\section*{Van der Waals, solvent-accessible and solvent-excluded areas of two fused spheres}

An apparent-surface-charge model places the polarisation charge of the solvent on the boundary of a cavity that holds the solute. Here the solute is a pair of hard spheres, and a solvent molecule is a hard probe sphere of radius $r_p>0$. A probe position is \emph{allowed} if the probe overlaps neither sphere, touching being permitted. We define three boundaries.
\begin{itemize}
\item The \emph{van der Waals surface} (vdW) bounds the union of the two spheres.
\item The \emph{solvent-accessible surface} (SAS) bounds the region of allowed probe centres.
\item The \emph{solvent-excluded surface} (SES) bounds the region that no allowed probe enters.
\end{itemize}
Sphere 1 has radius $R_1$ and its centre at $z=0$ on the $z$ axis; sphere 2 has radius $R_2$ and its centre at $z=d$. The distance from the axis is $\rho$. Unless stated otherwise the spheres are \emph{fused}, meaning that they overlap and neither contains the other:
\begin{equation}\label{eq:fused}
|R_1-R_2|<d<R_1+R_2 .
\end{equation}
All three surfaces are surfaces of revolution. A profile curve with $\rho\ge0$ and element of arc length $ds$ sweeps out the area
\begin{equation}\label{eq:rev}
A=2\pi\int\rho\,ds .
\end{equation}

\subsection*{Problem 1. Where do the spheres meet?}

Find the position and radius of the circle common to both spheres.

\paragraph{Solution.} A common point satisfies $\rho^2+z^2=R_1^2$ and $\rho^2+(z-d)^2=R_2^2$.

\begin{quote}
\emph{Predict.} Which terms survive when one equation is subtracted from the other? Must the circle lie between the centres?
\end{quote}

The terms $\rho^2$ and $z^2$ cancel, leaving $2dz-d^2=R_1^2-R_2^2$. The circle lies in the plane $z=x_1$, with
\begin{equation}\label{eq:x}
x_1=\frac{d^2+R_1^2-R_2^2}{2d},\qquad x_2=d-x_1=\frac{d^2+R_2^2-R_1^2}{2d}.
\end{equation}
Each $x_i$ is the signed distance from centre $i$ to the plane, counted positive towards the other centre. If $R_1^2>d^2+R_2^2$, then $x_2<0$ and the plane lies beyond centre 2. The radius $a$ of the circle follows by factorising a difference of squares:
\begin{equation}\label{eq:a}
a^2=R_i^2-x_i^2=\frac{\left[(R_1+R_2)^2-d^2\right]\left[d^2-(R_1-R_2)^2\right]}{4d^2}.
\end{equation}
Both brackets are positive by (\ref{eq:fused}), so $|x_i|<R_i$.

\subsection*{Problem 2. The van der Waals area}

Find the exposed area of each sphere and add the two.

\paragraph{Solution.} A point of sphere 1 at height $z$ has the squared distance $R_1^2-2dz+d^2$ from centre 2. This is at least $R_2^2$ when $z\le x_1$, so the exposed part is $-R_1\le z\le x_1$.

\begin{quote}
\emph{Predict.} Cut two slices of equal thickness from a sphere, one near a pole and one at the equator. Which carries more of the surface?
\end{quote}

The profile $\rho=\sqrt{R_1^2-z^2}$ has slope $-z/\rho$, so $ds=\sqrt{1+z^2/\rho^2}\,dz=(R_1/\rho)\,dz$. Hence $\rho\,ds=R_1\,dz$, and the two slices carry equal areas. Equation (\ref{eq:rev}) gives
\begin{equation}\label{eq:exposed}
A_1=2\pi R_1\int_{-R_1}^{x_1}dz=2\pi R_1(R_1+x_1),
\end{equation}
and exchanging the labels gives $A_2=2\pi R_2(R_2+x_2)$. With (\ref{eq:x}) their sum is
\begin{equation}\label{eq:vdw}
A_{\mathrm{vdW}}=2\pi(R_1^2+R_2^2)+\pi(R_1+R_2)\left[d+\frac{(R_1-R_2)^2}{d}\right].
\end{equation}
As $d\to R_1+R_2$ this tends to $4\pi(R_1^2+R_2^2)$, the area of two whole spheres. For $R_1>R_2$ and $d\to R_1-R_2$ it tends to $4\pi R_1^2$, the area of the larger sphere.

\subsection*{Problem 3. The solvent-accessible area}

Find the area of the SAS, and the circle on which the probe centre moves while the probe touches both spheres.

\paragraph{Solution.} A probe centre is allowed when its distance from each centre $i$ is at least
\begin{equation}\label{eq:S}
S_i=R_i+r_p .
\end{equation}
The SAS is therefore the boundary of the union of two enlarged spheres with radii $S_1$ and $S_2$ and unchanged centres.

\begin{quote}
\emph{Predict.} Do the enlarged spheres meet in the same plane as the original ones?
\end{quote}

Replacing $R_i$ by $S_i$ in (\ref{eq:x}), and using $S_1^2-S_2^2=R_1^2-R_2^2+2r_p(R_1-R_2)$, we obtain
\begin{equation}\label{eq:X}
X_1=\frac{d^2+S_1^2-S_2^2}{2d}=x_1+\frac{r_p(R_1-R_2)}{d},\qquad X_2=d-X_1 .
\end{equation}
For equal radii the plane stays in place; otherwise it shifts in the direction from the larger sphere to the smaller. Equation (\ref{eq:exposed}), applied to the enlarged spheres, gives
\begin{equation}\label{eq:sas}
A_{\mathrm{SAS}}=2\pi S_1(S_1+X_1)+2\pi S_2(S_2+X_2).
\end{equation}
A probe touching both spheres has its centre on the circle where the enlarged spheres meet. By (\ref{eq:a}) the radius $t$ of this probe-centre circle obeys
\begin{equation}\label{eq:t}
t^2=S_i^2-X_i^2=\frac{\left[(S_1+S_2)^2-d^2\right]\left[d^2-(R_1-R_2)^2\right]}{4d^2}.
\end{equation}
These steps require the enlarged spheres to be fused,
\begin{equation}\label{eq:range}
|R_1-R_2|<d<S_1+S_2 .
\end{equation}
This condition follows from (\ref{eq:fused}), and it also admits separated spheres whose gap is narrower than the probe diameter. Problems 4 to 6 use this wider range.

\subsection*{Problem 4. The convex part of the excluded surface}

Find the area on each sphere that an allowed probe can touch.

\paragraph{Solution.} A point of contact belongs to the SES, because the probe reaches it and no allowed probe enters the sphere behind it. It lies on the line from centre $i$ to the probe centre, at the fraction $R_i/S_i$ of their distance.

\begin{quote}
\emph{Predict.} How can the contact area be obtained from (\ref{eq:sas}) without a new integral?
\end{quote}

The contact patch is the exposed part of enlarged sphere $i$, shrunk about its centre by the factor $R_i/S_i$. Its area is therefore $(R_i/S_i)^2$ times $2\pi S_i(S_i+X_i)$. Define angles between $-\pi/2$ and $\pi/2$, measured in radians, by
\begin{equation}\label{eq:phi}
\sin\phi_i=\frac{X_i}{R_i+r_p},\qquad \cos\phi_i=\frac{t}{R_i+r_p}.
\end{equation}
The two convex patches then have the total area
\begin{equation}\label{eq:conv}
A_{\mathrm{conv}}=2\pi R_1^2(1+\sin\phi_1)+2\pi R_2^2(1+\sin\phi_2).
\end{equation}
In a plane through the axis, let $C$ be the probe centre at $(z,\rho)=(X_1,t)$. Then $\phi_i$ is the signed angle at $C$ between the perpendicular to the axis and the line to centre $i$. The sum $\phi_1+\phi_2$ is the angle at $C$ of the triangle formed by $C$ and the two centres, so it is positive even if one $\phi_i$ is negative.

\subsection*{Problem 5. The re-entrant torus}

Find the area of the surface that joins the two convex patches, assuming that its profile does not cross the axis. Then assemble the SES.

\paragraph{Solution.} The probe centred at $C$ touches both spheres, and the shorter arc of its outline between the two contacts bridges the groove. Measure the angle $\theta$ at $C$ from the direction pointing perpendicularly at the axis, positive towards increasing $z$. The arc is
\begin{equation}\label{eq:arc}
z=X_1+r_p\sin\theta,\qquad \rho=t-r_p\cos\theta,\qquad -\phi_1\le\theta\le\phi_2 .
\end{equation}
Its ends lie at $\rho=R_i\cos\phi_i$, on the rims of the convex patches.

To see that no other probe covers a point $P$ of this arc, note that $P$ lies in the triangle of Problem 4, which the enlarged spheres cover. Seen from centre $i$, it lies in the direction of the buried part of enlarged sphere $i$. The distance from $P$ to a point of that sphere grows with the angle between their directions, so the nearest exposed point is $C$, on the rim. No allowed probe centre is thus closer to $P$ than $r_p$, and $P$ belongs to the SES.

\begin{quote}
\emph{Predict.} The arc has length $r_p(\phi_1+\phi_2)$. Is the area it sweeps out larger or smaller than $2\pi t$ times this length?
\end{quote}

It is smaller, because every point of the arc is nearer to the axis than $C$. Rotating the arc generates part of a torus, and (\ref{eq:rev}) with $ds=r_p\,d\theta$ gives
\begin{equation}\label{eq:tor}
\begin{aligned}
A_{\mathrm{tor}}&=2\pi r_p\int_{-\phi_1}^{\phi_2}(t-r_p\cos\theta)\,d\theta\\
&=2\pi r_p\left[t(\phi_1+\phi_2)-r_p(\sin\phi_1+\sin\phi_2)\right].
\end{aligned}
\end{equation}
The solvent-excluded area is
\begin{equation}\label{eq:ses}
A_{\mathrm{SES}}=A_{\mathrm{conv}}+A_{\mathrm{tor}} .
\end{equation}
For fused spheres and $r_p\to0$, the toroidal term vanishes and $\sin\phi_i\to x_i/R_i$, so that (\ref{eq:ses}) reduces to (\ref{eq:vdw}).

\subsection*{Problem 6. When does the torus intersect itself?}

Decide when the arc crosses the axis, whether fused spheres can produce such a crossing, and what then replaces (\ref{eq:tor}).

\paragraph{Solution.} Let $\rho$ in (\ref{eq:arc}) be a signed coordinate in the plane of the arc. On the full outline of the probe its least value is $t-r_p$, at $\theta=0$. The complete torus therefore intersects itself when $t<r_p$.

\begin{quote}
\emph{Predict.} Does $t<r_p$ suffice for the re-entrant patch to intersect itself?
\end{quote}

It does not, because $\theta=0$ need not lie inside the arc. If $\phi_1\le0$ or $\phi_2\le0$, then $\theta$ does not change sign, and $\rho$ varies monotonically between its positive end values $R_i\cos\phi_i$. The patch thus intersects itself if and only if
\begin{equation}\label{eq:crit}
t<r_p,\qquad X_1>0,\qquad X_2>0 .
\end{equation}
For example, take $R_1=2$~\AA, $R_2=1$~\AA, $d=1.1$~\AA\ and $r_p=1.5$~\AA. Then $t=1.23$~\AA\ is less than $r_p$, but $X_2=-2.18$~\AA\ is negative, and the arc stays at least $0.491$~\AA\ from the axis.

Now suppose that both $X_i$ are positive and $d\le R_1+R_2$. Since $X_1+X_2=d$, at least one sphere has $0<X_i\le R_i$, and for that sphere
\begin{equation}\label{eq:safe}
t^2=S_i^2-X_i^2\ge S_i^2-R_i^2=r_p^2+2R_ir_p>r_p^2 .
\end{equation}
Condition (\ref{eq:crit}) cannot then be met. \emph{For fused spheres, (\ref{eq:tor}) and (\ref{eq:ses}) hold at every probe radius.}

For separated spheres that do meet (\ref{eq:crit}), the arc crosses the axis at $\theta=\pm\theta_0$, where $\cos\theta_0=t/r_p$. The squared distance of an arc point from the opposite probe centre $(X_1,-t)$ is $r_p^2+4t\rho$. Points with $\rho<0$ therefore lie inside that probe and are not part of the SES. Omitting $|\theta|<\theta_0$ from the integral leaves two pieces, each ending in a cusp on the axis, with total area
\begin{equation}\label{eq:trim}
A_{\mathrm{tor}}^{\mathrm{cut}}=2\pi r_p\left[t(\phi_1+\phi_2-2\theta_0)-r_p(\sin\phi_1+\sin\phi_2-2\sin\theta_0)\right].
\end{equation}

\subsection*{Problem 7. Equal spheres}

Put $R_1=R_2=R$ and $S=R+r_p$. Order the three areas for fused spheres, and find the separation at which self-intersection begins when the spheres are pulled apart.

\paragraph{Solution.} Now $x_i=X_i=d/2$, $t=\sqrt{S^2-d^2/4}$, and both angles equal $\phi$, with $\sin\phi=d/(2S)$. The areas become
\begin{equation}\label{eq:equal}
\begin{aligned}
A_{\mathrm{vdW}}&=4\pi R(R+d/2), & A_{\mathrm{SAS}}&=4\pi S(S+d/2),\\
A_{\mathrm{conv}}&=4\pi R^2(1+\sin\phi), & A_{\mathrm{tor}}&=4\pi r_p(t\phi-r_p\sin\phi).
\end{aligned}
\end{equation}
Since $S>R$, the accessible area exceeds the van der Waals area.

\begin{quote}
\emph{Predict.} The SES encloses both spheres together with the filled groove. Is its area also larger than $A_{\mathrm{vdW}}$?
\end{quote}

Substitute $d/2=S\sin\phi$ and $t=S\cos\phi$. In the difference of the two areas, the terms in $\sin\phi$ combine through $RS-R^2+r_p^2=r_pS$, giving
\begin{equation}\label{eq:gap}
A_{\mathrm{vdW}}-A_{\mathrm{SES}}=4\pi r_pS\,(\sin\phi-\phi\cos\phi).
\end{equation}
The bracket equals $\int_0^\phi u\sin u\,du$, which is positive for $0<\phi<\pi/2$. For equal fused spheres, therefore,
\begin{equation}\label{eq:order}
A_{\mathrm{SES}}<A_{\mathrm{vdW}}<A_{\mathrm{SAS}} .
\end{equation}
Both $X_i$ are positive, so (\ref{eq:crit}) reduces to $t<r_p$. Self-intersection occurs for $d_c<d<2S$, where $t=r_p$ fixes
\begin{equation}\label{eq:dc}
d_c=2\sqrt{R^2+2Rr_p}>2R .
\end{equation}

\subsection*{Problem 8. A cavity for O$_2$ with scaled radii}

Model O$_2$ by two equal spheres with an assumed centre distance $d=1.2$~\AA\ and an assumed unscaled radius $R_0=1.5$~\AA, and take a probe of assumed radius $r_p=1.4$~\AA. Scale the atomic radii by $f=1.2$, so that $R=fR_0$, leaving $d$ and $r_p$ unchanged. Find the three areas of this model, check for self-intersection, and find the effect of the scaling on $A_{\mathrm{vdW}}$.

\paragraph{Solution.} The radii are $R=1.80$~\AA\ and $S=3.20$~\AA. Since $0<d<2R$, the spheres are fused. Both planes of intersection lie $0.60$~\AA\ from either centre, and
\begin{equation}
t=3.143\ \text{\AA},\qquad \sin\phi=0.1875,\qquad \phi=0.1886.
\end{equation}
Here $t>r_p$, as (\ref{eq:safe}) requires, so the torus does not intersect itself. By (\ref{eq:dc}) the centres would have to be pulled beyond $d_c=5.75$~\AA\ for it to do so. Equations (\ref{eq:equal}) and (\ref{eq:ses}) give
\begin{equation}
\begin{aligned}
A_{\mathrm{vdW}}&=54.29\ \text{\AA}^2,\\
A_{\mathrm{SAS}}&=152.81\ \text{\AA}^2,\\
A_{\mathrm{SES}}&=(48.35+5.81)\ \text{\AA}^2=54.16\ \text{\AA}^2 ,
\end{aligned}
\end{equation}
where the two terms of the last line are the convex and the re-entrant parts.

\begin{quote}
\emph{Predict.} Has the scaling multiplied the van der Waals area by $f^2=1.44$?
\end{quote}

In $A_{\mathrm{vdW}}=4\pi f^2R_0^2+2\pi fR_0d$ the second term is linear in $f$, because $d$ is not scaled. The area therefore grows by a factor between $f$ and $f^2$: from $39.58$~\AA$^2$ at $f=1$, it grows by the factor $1.37$.

In the scaled O$_2$ model the accessible area is $2.81$ times the van der Waals area. The re-entrant torus makes up $10.7$\,\% of the excluded surface, and by (\ref{eq:gap}) it is smaller than the groove it replaces by $0.13$~\AA$^2$, which is $0.23$\,\% of the van der Waals area.

The centre distance $d$ is varied in the figure up to $2S$, at fixed $R=1.80$~\AA\ and $r_p=1.4$~\AA, to show $A_{\mathrm{vdW}}$, $A_{\mathrm{SES}}$ and its convex part $A_{\mathrm{conv}}$. The excluded area, barely distinguishable from $A_{\mathrm{vdW}}$ at the O$_2$ distance, stays below it while the spheres are fused and overtakes it only some way beyond $d=2R$, where $A_{\mathrm{vdW}}$ has the constant value $8\pi R^2$. The difference between $A_{\mathrm{SES}}$ and $A_{\mathrm{conv}}$ is the re-entrant area, which is given by (\ref{eq:trim}) beyond $d_c=5.75$~\AA\ and vanishes as $d\to2S$.

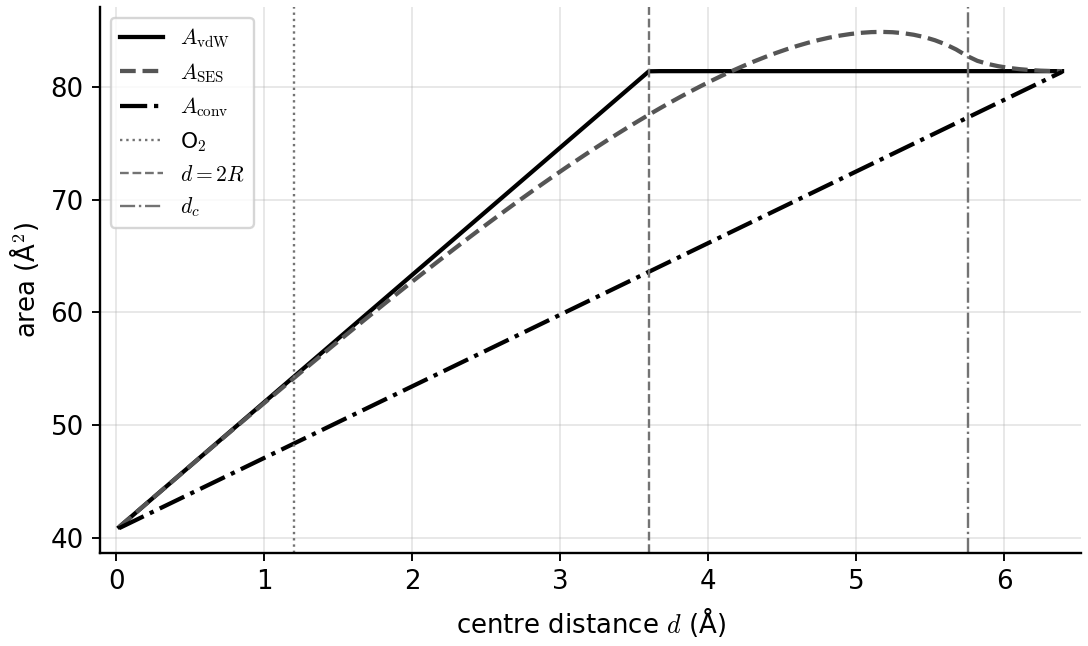

